\section{Zero differential overlap as the L\"owdin image of the Mulliken approximation}

\subsection{Definitions and statement}

Let $\phi_1,\dots,\phi_N$ be real, normalised, linearly independent atomic orbitals. Their overlap matrix $\mathbf S$, with elements $S_{\mu\nu}=\int\phi_\mu\phi_\nu\,d^3r$, is symmetric and positive definite. We write $\mathbf S=\mathbf 1+\boldsymbol\sigma$, where $\boldsymbol\sigma$ has a zero diagonal, and denote by $\epsilon$ the largest absolute value of an eigenvalue of $\boldsymbol\sigma$. The symmetrically orthogonalised (L\"owdin) orbitals are
\begin{equation}
\lambda_a=\sum_\mu\phi_\mu X_{\mu a},\qquad \mathbf X=\mathbf S^{-1/2},
\label{eq:lowdin}
\end{equation}
where the positive definite root is meant. They are orthonormal because $\mathbf{XSX}=\mathbf 1$. In atomic units, the Coulomb integral of two distributions and the integrals between orbital squares, all taken to be finite, are
\begin{equation}
(n|n')=\iint\frac{n(\mathbf r)\,n'(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad
\gamma_{\mu\nu}=(\phi_\mu^2|\phi_\nu^2).
\end{equation}

The Mulliken approximation is the rule that replaces each product of atomic orbitals by
\begin{equation}
[\phi_\mu\phi_\nu]_{\mathrm M}=\tfrac12S_{\mu\nu}\,(\phi_\mu^2+\phi_\nu^2).
\label{eq:rule}
\end{equation}
It leaves squares unchanged and preserves the integral of every product. A product of two linear combinations is first multiplied out in the $\phi_\mu$ and then replaced term by term. In a Coulomb integral the rule is applied to both distributions, and we write $\bar\gamma_{ab}=([\lambda_a^2]_{\mathrm M}|[\lambda_b^2]_{\mathrm M})$. Zero differential overlap (ZDO) in a set of orbitals means that every product of two different members is replaced by zero.

The result has three parts. First, for any $N$,
\begin{equation}
[\lambda_a\lambda_b]_{\mathrm M}=\delta_{ab}\,\phi_a^2+O(\epsilon^2),
\label{eq:first}
\end{equation}
where orders in $\epsilon$ refer to the coefficients that multiply the functions $\phi_\mu^2$. The repulsion integrals therefore take the ZDO form $([\lambda_a\lambda_b]_{\mathrm M}|[\lambda_c\lambda_d]_{\mathrm M})=\delta_{ab}\delta_{cd}\gamma_{ac}+O(\epsilon^2)$. Second, for $N=2$ and any overlap $S=S_{12}$ with $|S|<1$,
\begin{equation}
[\lambda_1\lambda_2]_{\mathrm M}=0.
\label{eq:second}
\end{equation}
Third, for a homonuclear pair, meaning two orbitals that a reflection exchanges, so that $\gamma_{11}=\gamma_{22}$,
\begin{equation}
\bar\gamma_{11}+\bar\gamma_{12}=\gamma_{11}+\gamma_{12},\qquad
\bar\gamma_{11}-\bar\gamma_{12}=\frac{\gamma_{11}-\gamma_{12}}{1-S^2}.
\label{eq:third}
\end{equation}
For two orbitals we abbreviate $q=(1-S^2)^{-1/2}$.

\subsection{First derivation: multiplying out the orbitals}

\paragraph{Any number of orbitals.}
Insert Eq.~\eqref{eq:lowdin} into the product $\lambda_a\lambda_b$ and apply Eq.~\eqref{eq:rule}. The sum over $\nu$ can be done in the terms containing $\phi_\mu^2$, and the sum over $\mu$ in those containing $\phi_\nu^2$. Renaming the remaining index gives
\begin{equation}
[\lambda_a\lambda_b]_{\mathrm M}=\sum_\mu W^\mu_{ab}\,\phi_\mu^2,\qquad
W^\mu_{ab}=\tfrac12\bigl[X_{\mu a}(\mathbf{SX})_{\mu b}+(\mathbf{SX})_{\mu a}X_{\mu b}\bigr].
\end{equation}
For $\epsilon<1$ the binomial series converges, and
\begin{equation}
\mathbf X=\mathbf 1-\tfrac12\boldsymbol\sigma+\tfrac38\boldsymbol\sigma^2+O(\epsilon^3),\qquad
\mathbf{SX}=\mathbf 1+\tfrac12\boldsymbol\sigma-\tfrac18\boldsymbol\sigma^2+O(\epsilon^3).
\label{eq:series}
\end{equation}
The contributions of order zero, one and two to the weight $W^\mu_{ab}$ are then
\begin{align}
W^{\mu(0)}_{ab}&=\delta_{\mu a}\delta_{\mu b},\\
W^{\mu(1)}_{ab}&=\tfrac14\bigl(\delta_{\mu a}\sigma_{\mu b}-\sigma_{\mu a}\delta_{\mu b}\bigr)
+\tfrac14\bigl(\sigma_{\mu a}\delta_{\mu b}-\delta_{\mu a}\sigma_{\mu b}\bigr)=0,\\
W^{\mu(2)}_{ab}&=\tfrac18(\delta_{\mu a}+\delta_{\mu b})(\boldsymbol\sigma^2)_{ab}-\tfrac14\sigma_{\mu a}\sigma_{\mu b}.
\end{align}
Summing over $\mu$, with $(\boldsymbol\sigma^2)_{ab}=\sum_\mu\sigma_{a\mu}\sigma_{\mu b}$, we obtain
\begin{equation}
[\lambda_a\lambda_b]_{\mathrm M}=\delta_{ab}\,\phi_a^2
+\tfrac18\sum_\mu\sigma_{a\mu}\sigma_{\mu b}\,\bigl(\phi_a^2+\phi_b^2-2\phi_\mu^2\bigr)+O(\epsilon^3),
\label{eq:expansion}
\end{equation}
which proves Eq.~\eqref{eq:first}. For $a\ne b$ the first order cancels because the rule turns $\phi_a\phi_b$ into $\tfrac12\sigma_{ab}(\phi_a^2+\phi_b^2)$, while the admixtures $-\tfrac12\sigma_{ab}\phi_b$ in $\lambda_a$ and $-\tfrac12\sigma_{ab}\phi_a$ in $\lambda_b$ supply the same distribution with the opposite sign.

Since $\boldsymbol\sigma$ has a zero diagonal, a second-order term with $a\ne b$ requires a third orbital that overlaps both $\phi_a$ and $\phi_b$. For a chain of three orbitals with $S_{12}=S_{23}=u$ and $S_{13}=0$, that term in $[\lambda_1\lambda_3]_{\mathrm M}$ is $\tfrac18u^2(\phi_1^2+\phi_3^2-2\phi_2^2)$. It is nonzero when the three squares are linearly independent, so the order stated in Eq.~\eqref{eq:first} cannot be raised for general $N$.

\paragraph{Two orbitals.}
Here $\boldsymbol\sigma^2=S^2\mathbf 1$, so the whole binomial series is a combination of $\mathbf 1$ and $\boldsymbol\sigma$. Hence
\begin{equation}
\lambda_1=A\phi_1+B\phi_2,\qquad \lambda_2=B\phi_1+A\phi_2 .
\end{equation}
The conditions $\mathbf X^2=\mathbf S^{-1}$ and $\det\mathbf X=(\det\mathbf S)^{-1/2}$ read
\begin{equation}
A^2+B^2=q^2,\qquad 2AB=-Sq^2,\qquad A^2-B^2=q .
\end{equation}
Define the sum and difference of the squares, and the part of the product that the rule discards, by
\begin{equation}
n_\pm=\phi_1^2\pm\phi_2^2,\qquad \Delta=\phi_1\phi_2-\tfrac12Sn_+ .
\end{equation}
Multiplying out, with no approximation, gives three identities valid at every point:
\begin{align}
\lambda_1\lambda_2&=AB\,n_++(A^2+B^2)\,\phi_1\phi_2=q^2\Delta,\label{eq:product}\\
\lambda_1^2+\lambda_2^2&=(A^2+B^2)\,n_++4AB\,\phi_1\phi_2=n_+-2Sq^2\Delta,\label{eq:sum}\\
\lambda_1^2-\lambda_2^2&=(A^2-B^2)\,n_-=q\,n_-.\label{eq:difference}
\end{align}
The Mulliken rule sets $\Delta$ to zero, and Eq.~\eqref{eq:product} then gives Eq.~\eqref{eq:second}. For two orbitals, the Mulliken rule in the atomic basis thus implies ZDO in the L\"owdin basis.

Under the rule, the sum and difference of the L\"owdin squares become $n_+$ and $q\,n_-$. The three Coulomb integrals formed from these two distributions are
\begin{align}
\bar\gamma_{11}+\bar\gamma_{22}+2\bar\gamma_{12}&=(n_+|n_+)=\gamma_{11}+\gamma_{22}+2\gamma_{12},\\
\bar\gamma_{11}-\bar\gamma_{22}&=q\,(n_+|n_-)=q\,(\gamma_{11}-\gamma_{22}),\\
\bar\gamma_{11}+\bar\gamma_{22}-2\bar\gamma_{12}&=q^2(n_-|n_-)=q^2(\gamma_{11}+\gamma_{22}-2\gamma_{12}).
\end{align}
If $\gamma_{11}=\gamma_{22}$, the middle line gives $\bar\gamma_{11}=\bar\gamma_{22}$, and the other two, divided by 2, are Eq.~\eqref{eq:third}.

\subsection{Second derivation: the spectrum of a matrix map}

\paragraph{Any number of orbitals.}
Probe the orbital products with an arbitrary real, bounded, multiplicative potential $V(\mathbf r)$, and let $\mathbf D$ be the diagonal matrix with elements $D_{\mu\mu}=\int V\phi_\mu^2\,d^3r$. By Eq.~\eqref{eq:rule} the matrix elements of $V$ become $\tfrac12S_{\mu\nu}(D_{\mu\mu}+D_{\nu\nu})$, which are the elements of $\tfrac12(\mathbf{SD}+\mathbf{DS})$. In the L\"owdin basis this matrix is
\begin{equation}
\mathcal L(\mathbf D)=\tfrac12\mathbf X(\mathbf{SD}+\mathbf{DS})\mathbf X .
\label{eq:map}
\end{equation}
Let $\mathbf P_\mu$ have the element 1 at diagonal position $\mu$ and zeros elsewhere. Because $\mathcal L$ is linear and $V$ is arbitrary,
\begin{equation}
[\lambda_a\lambda_b]_{\mathrm M}=\sum_\mu\mathcal L(\mathbf P_\mu)_{ab}\,\phi_\mu^2 .
\label{eq:probe}
\end{equation}
ZDO therefore follows if $\mathcal L$ takes diagonal matrices into diagonal matrices.

Let $\mathbf v_k$ be orthonormal eigenvectors of $\mathbf S$ with eigenvalues $s_k>0$. They are also eigenvectors of $\mathbf X$, with eigenvalues $s_k^{-1/2}$, so that
\begin{equation}
\mathbf v_k^{\mathsf T}\mathcal L(\mathbf D)\,\mathbf v_l
=\frac{s_k+s_l}{2\sqrt{s_ks_l}}\;\mathbf v_k^{\mathsf T}\mathbf D\,\mathbf v_l
=f(s_k/s_l)\;\mathbf v_k^{\mathsf T}\mathbf D\,\mathbf v_l,\qquad
f(x)=\tfrac12\bigl(x^{1/2}+x^{-1/2}\bigr).
\label{eq:spectral}
\end{equation}
The map $\mathcal L$ is thus diagonalised: its eigenvalues are the ratios of the arithmetic to the geometric mean of two overlap eigenvalues. The function $f$ obeys $f(1)=1$ and $f(x)=f(1/x)$, and it increases for $x>1$. Every eigenvalue of $\mathcal L$ consequently lies between 1 and $f(s_{\max}/s_{\min})$.

The Frobenius norm $\|\cdot\|_{\mathrm F}$, the square root of the sum of the squared elements, is unchanged by an orthogonal change of basis. Evaluating it in the basis $\mathbf v_k$ gives
\begin{equation}
\|\mathcal L(\mathbf D)-\mathbf D\|_{\mathrm F}\le\bigl[f(s_{\max}/s_{\min})-1\bigr]\,\|\mathbf D\|_{\mathrm F}.
\label{eq:norm}
\end{equation}
For $\epsilon<1$ we have $s_{\max}/s_{\min}\le(1+\epsilon)/(1-\epsilon)$, and at this argument $f$ equals $(1-\epsilon^2)^{-1/2}$. Now take $\mathbf D=\mathbf P_\mu$, whose norm is 1. No element of a matrix exceeds its Frobenius norm in magnitude, so
\begin{equation}
\bigl|\mathcal L(\mathbf P_\mu)_{ab}-\delta_{\mu a}\delta_{\mu b}\bigr|
\le\frac1{\sqrt{1-\epsilon^2}}-1=\tfrac12\epsilon^2+O(\epsilon^4).
\label{eq:bound}
\end{equation}
With Eq.~\eqref{eq:probe} this proves Eq.~\eqref{eq:first} and bounds every coefficient of the remainder.

\paragraph{Two orbitals.}
The eigenvectors of $\mathbf S$ are $(1,\pm1)^{\mathsf T}/\sqrt2$, with eigenvalues $1\pm S$, whether or not the orbitals are equivalent. Every diagonal matrix is a combination of $\mathbf 1$ and $\mathbf Z=\mathrm{diag}(1,-1)$. The unit matrix stays diagonal in the eigenbasis and is multiplied by $f(1)=1$. The matrix $\mathbf Z$ exchanges the two eigenvectors, so it is purely off-diagonal in that basis and is multiplied by $f\bigl((1+S)/(1-S)\bigr)=q$. Thus
\begin{equation}
\mathcal L(\mathbf 1)=\mathbf 1,\qquad \mathcal L(\mathbf Z)=q\,\mathbf Z,\qquad
\mathcal L(\mathbf P_{1,2})=\tfrac12(\mathbf 1\pm q\,\mathbf Z).
\label{eq:pair}
\end{equation}
Both $\mathcal L(\mathbf P_1)$ and $\mathcal L(\mathbf P_2)$ are diagonal, which proves Eq.~\eqref{eq:second}.

Arrange the repulsion integrals in a matrix with elements $\bar G_{ac,bd}=([\lambda_a\lambda_b]_{\mathrm M}|[\lambda_c\lambda_d]_{\mathrm M})$. Applying Eq.~\eqref{eq:probe} once for each electron expresses it as a sum of Kronecker products,
\begin{equation}
\bar{\mathbf G}=\sum_{\mu\nu}\gamma_{\mu\nu}\,\mathcal L(\mathbf P_\mu)\otimes\mathcal L(\mathbf P_\nu).
\end{equation}
On inserting Eq.~\eqref{eq:pair}, the terms linear in $q$ carry the factor $\gamma_{11}-\gamma_{22}$. For a homonuclear pair they drop out, leaving
\begin{equation}
\bar{\mathbf G}=\tfrac12(\gamma_{11}+\gamma_{12})\,\mathbf 1\otimes\mathbf 1
+\tfrac12q^2(\gamma_{11}-\gamma_{12})\,\mathbf Z\otimes\mathbf Z .
\end{equation}
This matrix is diagonal. Its entries are $\bar\gamma_{11}$ where $\mathbf Z\otimes\mathbf Z$ equals $+1$ (both electrons in one orbital) and $\bar\gamma_{12}$ where it equals $-1$ (one electron in each). Their sum and difference give Eq.~\eqref{eq:third}.

\subsection{The $1s$ pair of H$_2$}

Take $\phi_i=(\zeta^3/\pi)^{1/2}e^{-\zeta r_i}$, where $r_i$ is the distance from nucleus $i$, at a separation $R=1.4$ bohr. The exponent is an assumed model parameter, $\zeta=1.2$ bohr$^{-1}$, and the numbers below belong to this model. By Gauss's law the distribution $\phi_1^2$ produces the potential $U=[1-(1+\zeta r_1)e^{-2\zeta r_1}]/r_1$. With $w=\zeta R$, integration of $\phi_1\phi_2$, $U\phi_1^2$ and $U\phi_2^2$ over space gives
\begin{align}
S&=e^{-w}\bigl(1+w+\tfrac13w^2\bigr),\qquad \gamma_{11}=\tfrac58\zeta,\\
\gamma_{12}&=\zeta\Bigl[\frac1w-e^{-2w}\Bigl(\frac1w+\frac{11}8+\frac{3w}4+\frac{w^2}6\Bigr)\Bigr].
\end{align}
Hence $S=0.675$ and $q^2=1.84$. By Eqs.~\eqref{eq:probe} and \eqref{eq:pair}, the square of a L\"owdin orbital becomes
\begin{equation}
[\lambda_1^2]_{\mathrm M}=\tfrac12(1+q)\,\phi_1^2+\tfrac12(1-q)\,\phi_2^2
=1.178\,\phi_1^2-0.178\,\phi_2^2 .
\end{equation}
In the atomic basis the rule assigns $\tfrac12S(\gamma_{11}+\gamma_{12})$ to the hybrid integral $(11|12)$ and $\tfrac12S^2(\gamma_{11}+\gamma_{12})$ to the exchange integral $(12|12)$, where the digits label the orbitals in each product. The table lists the integrals in hartree, with the rule applied in both bases.

\begin{center}
\begin{tabular}{lcc}
\hline
Integral & Atomic basis & L\"owdin basis\\
\hline
$(11|11)$ & 0.750 & 0.829\\
$(11|22)$ & 0.560 & 0.481\\
$(11|12)$ & 0.442 & 0\\
$(12|12)$ & 0.298 & 0\\
$(11|11)+(11|22)$ & 1.310 & 1.310\\
$(11|11)-(11|22)$ & 0.190 & 0.349\\
\hline
\end{tabular}
\end{center}

Orthogonalisation raises the one-centre integral and lowers the two-centre integral by the same amount, $\tfrac12S^2q^2(\gamma_{11}-\gamma_{12})=0.079$ hartree.

Equation~\eqref{eq:third} preserves the sum of the two integrals and multiplies their difference by $q^2$ at every separation, as the figure shows for the $1s$ pair with the exponent held at $\zeta=1.2$ bohr$^{-1}$. The L\"owdin integrals $\bar\gamma_{11}$ and $\bar\gamma_{12}$ lie outside the atomic ones, symmetrically about the same mean, and merge with them at large $R$, where the overlap dies away. At small $R$ the atomic integrals approach each other, while the growth of $q^2$ keeps the L\"owdin integrals apart.

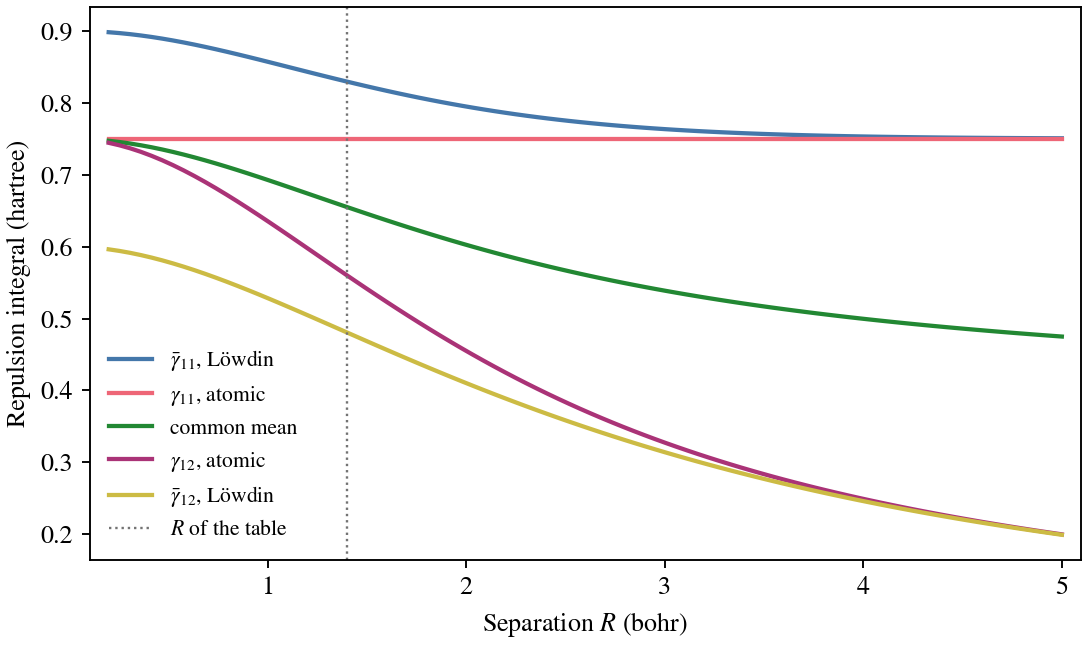

\subsection{What each route assumes}

\paragraph{Premises of both routes.}
Both take real, normalised, linearly independent orbitals and apply Eq.~\eqref{eq:rule} to every pair. This includes two orthogonal orbitals on one atom, whose product is replaced by zero, so the ZDO obtained also removes one-centre exchange integrals through first order. Equation~\eqref{eq:second} assumes that the orthogonalised set has just two members, and Eq.~\eqref{eq:third} assumes in addition that $\gamma_{11}=\gamma_{22}$.

Both routes also need the orthogonalisation to be the symmetric one. Up to a sign, any other real orthonormal pair in the same space is $\lambda_1'=\lambda_1\cos\theta+\lambda_2\sin\theta$, $\lambda_2'=-\lambda_1\sin\theta+\lambda_2\cos\theta$. Equations~\eqref{eq:product} and \eqref{eq:difference} give
\begin{equation}
[\lambda_1'\lambda_2']_{\mathrm M}=-\tfrac12q\,n_-\sin2\theta .
\end{equation}
Provided that $n_-$ is not identically zero, this vanishes only when $\theta$ is a multiple of $\pi/2$, which returns the L\"owdin pair up to order and signs.

\paragraph{The first route.}
For general $N$ it assumes $\epsilon<1$, so that the series \eqref{eq:series} converges. For two orbitals $\epsilon=|S|$, and linear independence guarantees the condition. For three orbitals it is a separate premise: with all mutual overlaps equal to $u$, where $0<u<1$, the eigenvalues of $\mathbf S$ are $1+2u$, $1-u$ and $1-u$, all positive, yet $\epsilon=2u$ reaches 1 at $u=\tfrac12$.

The identities \eqref{eq:product}--\eqref{eq:difference} precede the use of the rule, so they show which conclusions depend on it. For the unreplaced integrals of a homonuclear pair they give
\begin{align}
(\lambda_1^2|\lambda_1^2)-(\lambda_1^2|\lambda_2^2)&=q^2(\gamma_{11}-\gamma_{12}),\\
(\lambda_1^2|\lambda_1^2)+(\lambda_1^2|\lambda_2^2)&=\gamma_{11}+\gamma_{12}-2Sq^2(n_+|\Delta)+2S^2q^4(\Delta|\Delta),\\
(\lambda_1\lambda_2|\lambda_1\lambda_2)&=q^4(\Delta|\Delta).
\end{align}
The scaling of the difference thus holds without the Mulliken approximation, whereas the invariance of the sum and the vanishing of the exchange integral use it. For the $1s$ pair the rule is a replacement and not an equality of functions. On the plane midway between the nuclei $\phi_1=\phi_2$, so that $\Delta=(1-S)\phi_1\phi_2$ and $\lambda_1\lambda_2=\phi_1\phi_2/(1+S)=0.597\,\phi_1\phi_2$.

\paragraph{The second route.}
It uses no expansion of $\mathbf X$. Equations~\eqref{eq:spectral} and \eqref{eq:norm} hold for every positive definite $\mathbf S$, and $\epsilon<1$ enters when the bound is rewritten as Eq.~\eqref{eq:bound}. The route assumes that the operator is multiplicative, so that its matrix elements are integrals over orbital products; this premise covers potentials and the electron repulsion and does not cover the kinetic energy. It adopts the rule at the outset, but at the level of matrix elements. If the atomic-orbital matrix of one particular potential has the form $\tfrac12(\mathbf{SD}+\mathbf{DS})$, then its L\"owdin matrix is given by Eq.~\eqref{eq:map}, obeys Eq.~\eqref{eq:norm} and is diagonal for $N=2$, whatever the values of the orbital products at individual points.